STEADY STRESS IN AN INTERCONNECT TREE FROM ITS VOLTAGES

A metal tree is a set of connected line segments without closed loops. Its ends pass electric current but no atoms. The problems below show that its steady stress follows from the electric potential and one average, and then apply the result to a model cobalt comb with branches of different widths.

Conventions and premises
- Stress σ is the hydrostatic stress in the metal, positive in tension.
- e is the positive elementary charge. The effective charge number Z* is negative, so Z* = −|Z*|.
- V is the electric potential, and current means conventional current, which flows from high to low V.
- Temperature, Z*, the atomic volume Ω and the effective modulus B are uniform. The metal has zero stress before the current is switched on, and no void forms at any time.
- Branches are treated as lines: V and σ vary along a branch and are uniform over its cross-section.

PROBLEM 1. What drives the atoms?

An atom feels the force Z*eE from the field and the electron wind together. Its chemical potential is μ = μ₀ − Ωσ with uniform μ₀. Write the atomic flux along a branch as the gradient of a single quantity.

Solution

The field is E = −dV/dx. The electrical force on an atom is therefore

F_el = Z*eE = −|Z*|e · (−dV/dx) = e|Z*| dV/dx.

It points toward higher potential, which is the direction of electron flow.

The stress contributes the force

F_σ = −dμ/dx = Ω dσ/dx,

which points toward higher tension.

With diffusivity D, atomic concentration c and thermal energy kT, the Einstein relation gives the mobility D/(kT). The flux is

J = (Dc/kT) (e|Z*| dV/dx + Ω dσ/dx).

Define the constant

K = e|Z*|/Ω

and the combined quantity

u = σ + KV.

Because K is uniform, the flux becomes

J = (DcΩ/kT) du/dx.

The factor in front is positive. Atoms move toward larger u, and the flux vanishes where u is flat.

PROBLEM 2. Why is u the same everywhere in the steady tree?

In the steady state the number of atoms in every part of the tree is constant in time. Show that the flux vanishes in every branch and that u has one value throughout the tree.

Solution

Cut the tree in thought at any cross-section of area A. Since there are no closed loops, the cut separates the tree into two pieces. Consider one of them. All its original ends are blocked, so atoms can enter or leave it through the cut alone. The rate of change of its atom number is therefore AJ in magnitude.

In the steady state this rate is zero, so J = 0 at the cut. The cut was arbitrary, so J = 0 everywhere.

From Problem 1, du/dx = 0 along each branch. At a junction V is continuous, and local equilibrium makes μ, and with it σ, continuous. Hence u is continuous too, and the constants of all branches that meet there are equal. Since the tree is connected, one constant C holds for all of it:

σ(r) + KV(r) = C.

The diffusivity has dropped out. It may differ from branch to branch, for example with line width, as long as it is positive. What remains is to find C.

PROBLEM 3. What fixes the constant?

In the confined metal the atomic concentration follows the linear law c = c₀(1 − σ/B), with uniform c₀. Removing atoms thus creates tension. Use the conservation of atoms to find C.

Solution

The blocked tree keeps all its atoms. Before the current is switched on, σ = 0 and c = c₀ everywhere. With dv the element of metal volume,

∫ (c − c₀) dv = 0.

Insert the linear law:

−(c₀/B) ∫ σ dv = 0, so ∫ σ dv = 0.

The volume average of the stress is zero. Now average σ = C − KV over the metal volume:

0 = C − K Vavg, with Vavg = ∫ V dv / ∫ dv.

Hence C = K Vavg, and

σ(r) = (e|Z*|/Ω) (Vavg − V(r)).

This is the voltage formula. Three consequences follow directly:
- Adding a constant to V changes Vavg by the same constant and leaves σ unchanged, so any point may serve as ground.
- Metal below the average potential is in tension, and metal above it is in compression. The largest tension sits at the lowest potential.
- The value of B cancels. It has to be uniform, because otherwise 1/B would stay inside the integral as a weight.

PROBLEM 4. How does width enter the average?

All branches have the same thickness and the same sheet resistance Rs. Branch i has width wᵢ and length Lᵢ, and it carries a constant current along its length. First express Vavg through the potentials at the branch ends. Then apply the formula to a straight line made of two segments of equal length L and widths wa and wb, with the current I leaving at the free end of segment a.

Solution

With constant current and width, V is linear along a branch. Its mean over the branch is half the sum of its end potentials. The branch volume is thickness times wᵢLᵢ, and the common thickness cancels:

Vavg = Σ wᵢLᵢ (V_start,i + V_end,i)/2 / Σ wᵢLᵢ.

For the two-segment line, take V = 0 at the free end of segment a. A segment of width w has resistance RsL/w. The drops are

da = RsIL/wa and db = RsIL/wb.

The mean potentials are da/2 in segment a and da + db/2 in segment b. The average is

Vavg = [wa da/2 + wb (da + db/2)] / (wa + wb).

Both wa da and wb db equal RsIL. The numerator is therefore

RsIL/2 + wb da + RsIL/2 = wa da + wb da = (wa + wb) da,

and so

Vavg = da.

The average equals the potential of the junction. For equal segment lengths the stress is zero at the junction, whatever the widths. The end stresses are

σ = +K da at the low-potential end, and σ = −K db at the high-potential end.

Their magnitudes have the ratio da/db = wb/wa, so the narrow segment carries the larger end stress.

PROBLEM 5. What are the potentials in the comb?

A model cobalt comb has a straight spine with nodes 0, 1, 2 and 3 at a spacing a = 5000 nm. The spine width is ws = 40 nm. A tooth of length L = 10000 nm hangs from each of the nodes 1, 2 and 3. The tooth widths are

w₁ = 80 nm, w₂ = 20 nm, w₃ = 40 nm.

A current I = 0.02 mA enters at the tip of tooth 2, and an equal current enters at the tip of tooth 3. Both leave at node 0. Tooth 1 carries no current. The sheet resistance is assumed to be Rs = 2.5 ohm per square for all widths. Find the potentials relative to node 0.

Solution

Current conservation gives the spine currents. The segment from 0 to 1 carries 2I. Tooth 1 adds nothing, so the segment from 1 to 2 also carries 2I. The segment from 2 to 3 carries I.

One spine segment has the resistance Rs a/ws. Moving away from node 0, against the current, the potential rises:

V₁ = 2RsIa/ws = 12.5 mV
V₂ = V₁ + 2RsIa/ws = 4RsIa/ws = 25 mV
V₃ = V₂ + RsIa/ws = 5RsIa/ws = 31.2 mV

The tooth tips lie at

T₁ = V₁ = 12.5 mV
T₂ = V₂ + RsIL/w₂ = 50 mV
T₃ = V₃ + RsIL/w₃ = 43.8 mV

Node 0 has the lowest potential of the comb, and the tip of the narrow tooth 2 has the highest.

PROBLEM 6. What is the steady stress in the comb?

Assume |Z*| = 1 and Ω = 0.011 nm³. These are parameters of the model, and the stresses below are the model's. Each branch has the area width times length, with lengths measured between nodes and no correction for overlap at the junctions. Find the stress at the nodes and tips, and the point of zero stress.

Solution

The conversion factor from voltage to stress is

K = e|Z*|/Ω = 14.6 MPa per mV.

For the average, list each branch with its area in units of ws·a and its mean potential:

Spine 0–1: area 1.0, mean 6.25 mV
Spine 1–2: area 1.0, mean 18.8 mV
Spine 2–3: area 1.0, mean 28.1 mV
Tooth 1: area 4.0, mean 12.5 mV
Tooth 2: area 1.0, mean 37.5 mV
Tooth 3: area 2.0, mean 37.5 mV

Multiply each mean by its area, add, and divide by the total area:

Vavg = 21.6 mV.

The voltage formula σ = K(Vavg − V) then gives

Node 0: 314 MPa
Node 1 and all of tooth 1: 132 MPa
Node 2: −50.1 MPa
Node 3: −141 MPa
Tip of tooth 2: −414 MPa
Tip of tooth 3: −323 MPa

The largest tension is at node 0, where the electrons enter. The largest compression is at the tip of tooth 2. Tooth 1 is under uniform tension although it carries no current: its potential is uniform and lies below the average.

The stress is zero where V = Vavg. This value lies between V₁ and V₂, so the point is on the spine between nodes 1 and 2. Linear interpolation puts it at the distance

a (Vavg − V₁)/(V₂ − V₁) = 3625 nm

from node 1.

The widths matter in the average. Weighting the branches by length alone would give a tension of 369 MPa at node 0, which is too high, because it gives the wide tooth at low potential too little weight.

PROBLEM 7. How wide must the idle tooth be?

The steady tension at node 0 is to be 300 MPa. All dimensions and currents stay the same except the width w₁ of the idle tooth. Find w₁.

Solution

Tooth 1 carries no current, so its width changes none of the potentials. It changes the average alone. Let A be the total area of the other five branches, and let S be the sum of their areas times their mean potentials. Since V = 0 at node 0,

σ₀ = K Vavg = K (S + w₁L V₁)/(A + w₁L).

The derivative with respect to w₁ is

dσ₀/dw₁ = KL (A V₁ − S)/(A + w₁L)².

Here S/A = 27.6 mV is larger than V₁ = 12.5 mV. The derivative is negative, so widening the idle tooth lowers the tension at node 0. The two limits are

w₁ → 0: σ₀ → KS/A = 402 MPa
w₁ → ∞: σ₀ → KV₁ = 182 MPa

The target lies between them. Write t = σ₀/K for the average potential that it requires, here 20.6 mV. Then

t (A + w₁L) = S + w₁L V₁
w₁L (t − V₁) = S − tA
w₁ = (S − tA) / [L (t − V₁)] = 104 nm.

With this width the model comb has the required steady tension at node 0. The idle tooth acts through its volume and the potential of the node it hangs from: it pulls Vavg toward V₁, and the stress of the whole comb shifts by K times the change in Vavg.

The tension at node 0 falls fastest while the idle tooth is narrow, crosses the target of 300 MPa at w₁ = 104 nm, and then flattens toward the limit KV₁ = 182 MPa. The curve shows σ₀ = KVavg against w₁, with all other dimensions, the two entering currents of 0.02 mA each, Rs = 2.5 ohm per square, |Z*| = 1 and Ω = 0.011 nm³ held fixed.

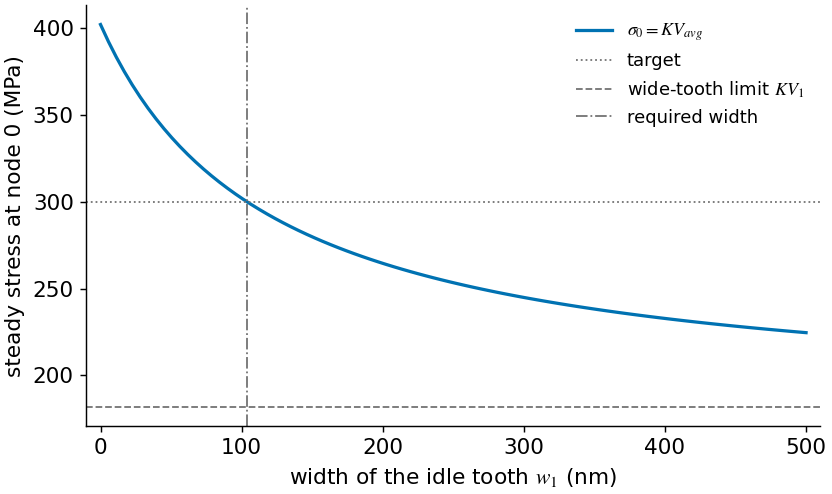

